Hydrogen reduction front in a mixed Si–Ge oxide

PROBLEM

A planar film of Si0.7Ge0.3O₂ lies on a substrate that neither supplies nor takes up hydrogen. At t = 0 the film contains no hydrogen, and its free surface is then exposed to pure H₂. Hydrogen diffuses inward and reduces the germanium oxide:

GeO₂ + 2 H₂ → Ge + 2 H₂O

The silicon oxide stays intact, and the freed germanium gathers in nanocrystals.

Conditions
• Temperature: 700 °C
• H₂ pressure: p = 1 atm
• Film thickness: L = 500 nm
• Exposure time: t = 10 s
• Ge fraction of the cations: y = 0.3

Assumed parameters of the model
• Cation density (Si and Ge together): N = 2.2 × 10²² cm⁻³
• Diffusivity of H₂ in the reduced layer: D_H = 2 × 10⁻⁶ cm²/s
• Solubility ratio, dissolved H₂ per volume of oxide divided by H₂ per volume of gas: S = 0.03
• Ge atoms per nanocrystal: n = 5000

All numerical results below belong to this model.

Premises
1. The reaction is irreversible and so fast that the H₂ concentration is zero at the front. The front is a sharp plane: all GeO₂ above it is reduced, and all GeO₂ below it is untouched.
2. Water leaves as soon as it forms. It neither reoxidises germanium nor hinders the hydrogen.
3. The gas is ideal, and the oxide surface is in equilibrium with it.
4. D_H and S are constant, and the oxide keeps its thickness.
5. The freed germanium stays at the depth where it forms, apart from the short moves that gather it into nanocrystals.

Find
(a) the H₂ concentration C_s just inside the surface;
(b) the law for the front depth z(t), and the depth after 10 s;
(c) the speed of the front and the H₂ flux at that time;
(d) the time needed to reduce the whole film;
(e) the freed germanium, the number of nanocrystals and the H₂ consumed, each per area, after 10 s;
(f) a bound on the error made by treating the hydrogen profile as steady.

SOLUTION

Depth x is measured from the free surface into the film. Concentrations count molecules or atoms per volume, and a flux is positive when it points inward.

(a) Surface concentration

The absolute temperature is

T = (700 + 273.15) K = 973.15 K.

An ideal gas holds p/(k_B T) molecules per volume:

p/(k_B T) = 7.54 × 10¹⁸ cm⁻³.

Multiplication by the solubility ratio gives the dissolved concentration:

C_s = S p/(k_B T) = 0.03 × 7.54 × 10¹⁸ cm⁻³ = 2.26 × 10¹⁷ cm⁻³.

(b) Front depth

Step 1: the hydrogen profile. Between the surface and the front no hydrogen is consumed. In the steady approximation the profile at each moment is the one that a front at rest at depth z would have. The diffusion equation then reduces to d²C/dx² = 0, so C is linear in x. With C = C_s at x = 0 and C = 0 at x = z,

C(x) = C_s (1 − x/z).

Step 2: the flux. Fick's first law gives

J = −D_H dC/dx = D_H C_s/z.

This flux is the same at every depth down to the front.

Step 3: the balance at the front. The oxide has one cation per formula unit, so it contains yN units of GeO₂ per volume. When the front advances by dz, it reduces yN dz units per area. Each unit takes two H₂ molecules, so the hydrogen consumed per area is 2yN dz. The flux supplies J dt in the same time:

2yN dz/dt = D_H C_s/z.

Step 4: integration. Separation of the variables gives

2yN z dz = D_H C_s dt.

With z = 0 at t = 0, the left side integrates to yN z² and the right side to D_H C_s t. Hence

z = √[D_H C_s t/(yN)].

The factor 2 from the two H₂ molecules has cancelled the factor 1/2 from the integral of z dz.

Step 5: units. D_H C_s t/(yN) has the units (cm²/s)(cm⁻³)(s)/(cm⁻³) = cm², so its root is a length.

Step 6: numbers. The density of reducible units is

yN = 0.3 × 2.2 × 10²² cm⁻³ = 6.60 × 10²¹ cm⁻³.

The constant of the parabolic law z² = Kt is

K = D_H C_s/(yN)
= (2 × 10⁻⁶ cm²/s)(2.26 × 10¹⁷ cm⁻³)/(6.60 × 10²¹ cm⁻³)
= 6.86 × 10⁻¹¹ cm²/s.

After 10 s,

z = √[(6.86 × 10⁻¹¹ cm²/s)(10 s)] = 2.62 × 10⁻⁵ cm = 262 nm.

This is less than the film thickness of 500 nm, so the front is still inside the film and the law applies.

(c) Speed and flux

Differentiation of z² = Kt gives 2z dz/dt = K. With K = z²/t this becomes

dz/dt = z/(2t) = (262 nm)/(2 × 10 s) = 13.1 nm/s.

The hydrogen flux is

J = D_H C_s/z
= (2 × 10⁻⁶ cm²/s)(2.26 × 10¹⁷ cm⁻³)/(2.62 × 10⁻⁵ cm)
= 1.73 × 10¹⁶ cm⁻² s⁻¹.

The front balance gives the same flux from the speed, 2yN dz/dt = 1.73 × 10¹⁶ cm⁻² s⁻¹. Each H₂ consumed yields one H₂O, so water leaves through the surface at this same rate per area.

(d) Time for the whole film

Setting z = L in the parabolic law gives

t_L = L²/K = yN L²/(D_H C_s)
= (5.00 × 10⁻⁵ cm)²/(6.86 × 10⁻¹¹ cm²/s)
= 36.5 s.

The time grows as the square of the depth. The front therefore reaches L/2 after t_L/4 = 9.12 s, and the deeper half of the film takes the other three quarters of t_L.

At fixed temperature C_s is proportional to p, so t_L is proportional to 1/p. Half the hydrogen pressure doubles the time for the whole film.

Both curves climb steeply at first and flatten as the front moves deeper, until the whole film is reduced and they stay level at L = 500 nm. They show the depth of the reduced layer against exposure time for H₂ pressures of 1 atm and 0.5 atm, at 700 °C and y = 0.3, with N, D_H and S as assumed above. At the lower pressure the level part begins at 72.9 s instead of 36.5 s.

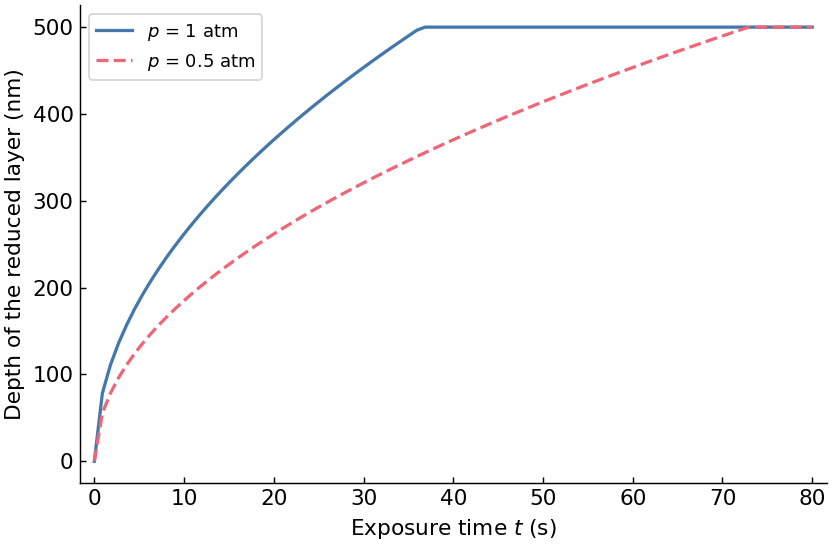

(e) Germanium, nanocrystals and hydrogen

The front has passed through a layer of depth z that held yN germanium atoms per volume. The freed germanium per area is

yN z = (6.60 × 10²¹ cm⁻³)(2.62 × 10⁻⁵ cm) = 1.73 × 10¹⁷ cm⁻².

If all of it is in nanocrystals of n atoms each, their number per area is

yN z/n = (1.73 × 10¹⁷ cm⁻²)/5000 = 3.46 × 10¹³ cm⁻².

Their number per volume of reduced oxide is yN/n, which contains neither z nor t. Each nanocrystal thus has a volume n/(yN) of oxide to itself, equal to a cube with the edge

[n/(yN)]^(1/3) = 9.12 nm.

Until t_L, longer exposure makes the layer with nanocrystals deeper and, at fixed n, leaves their density in it unchanged.

The hydrogen consumed per area is twice the freed germanium:

2yN z = 3.46 × 10¹⁷ cm⁻².

(f) Error of the steady profile

The steady approximation leaves out the hydrogen that must fill the growing layer. The linear profile stores C_s z/2 per area, while the reaction has consumed 2yN z. Their ratio is C_s/(4yN), which suggests the small parameter

ε = C_s/(2yN) = 1.71 × 10⁻⁵.

The time-dependent problem has a solution with which the error can be bounded. Let Z be its front depth, and write

Z = 2λ√(D_H t),
C(x,t) = C_s {1 − erf[x/(2√(D_H t))]/erf λ}, for 0 ≤ x ≤ Z,

with a constant λ > 0. This profile satisfies ∂C/∂t = D_H ∂²C/∂x², equals C_s at the surface and vanishes at x = Z.

The flux that arrives at the front is

J(Z) = C_s √(D_H/(πt)) exp(−λ²)/erf λ,

and the reaction consumes

2yN dZ/dt = 2yN λ√(D_H/t).

Equating the two fixes λ:

√π λ exp(λ²) erf λ = ε.

The left side rises steadily from zero without limit, so there is one positive root. With the definition of the error function, the condition becomes

ε = 2λ ∫₀^λ exp(λ² − s²) ds.

Inside the interval the integrand lies between 1 and exp(λ²). Therefore

2λ² < ε < 2λ² exp(λ²).

The steady result can be written as z = √(2ε D_H t), so the ratio of the two depths is Z/z = λ√(2/ε), and its square is 2λ²/ε. The left inequality gives Z/z < 1. The right one gives 2λ²/ε > exp(−λ²), and since λ² < ε/2, this exceeds exp(−ε/2). Taking the root,

exp(−ε/4) < Z/z < 1.

Because exp(−ε/4) > 1 − ε/4, the steady formula overestimates the depth by less than the fraction ε/4 of z:

(z − Z)/z < ε/4 = 4.28 × 10⁻⁶.

Numerical solution of the condition for λ gives (z − Z)/z = 2.86 × 10⁻⁶, which lies within the bound. The bound concerns the steady profile alone; premises 1 to 4 enter both solutions.

RESULT

z = √[D_H C_s t/(yN)]

• Surface concentration: C_s = 2.26 × 10¹⁷ cm⁻³
• Front depth after 10 s: z = 262 nm
• Front speed at that time: 13.1 nm/s
• H₂ flux at that time: 1.73 × 10¹⁶ cm⁻² s⁻¹
• Time to reduce the 500 nm film: t_L = 36.5 s
• Germanium freed after 10 s: 1.73 × 10¹⁷ cm⁻²
• Nanocrystals after 10 s: 3.46 × 10¹³ cm⁻²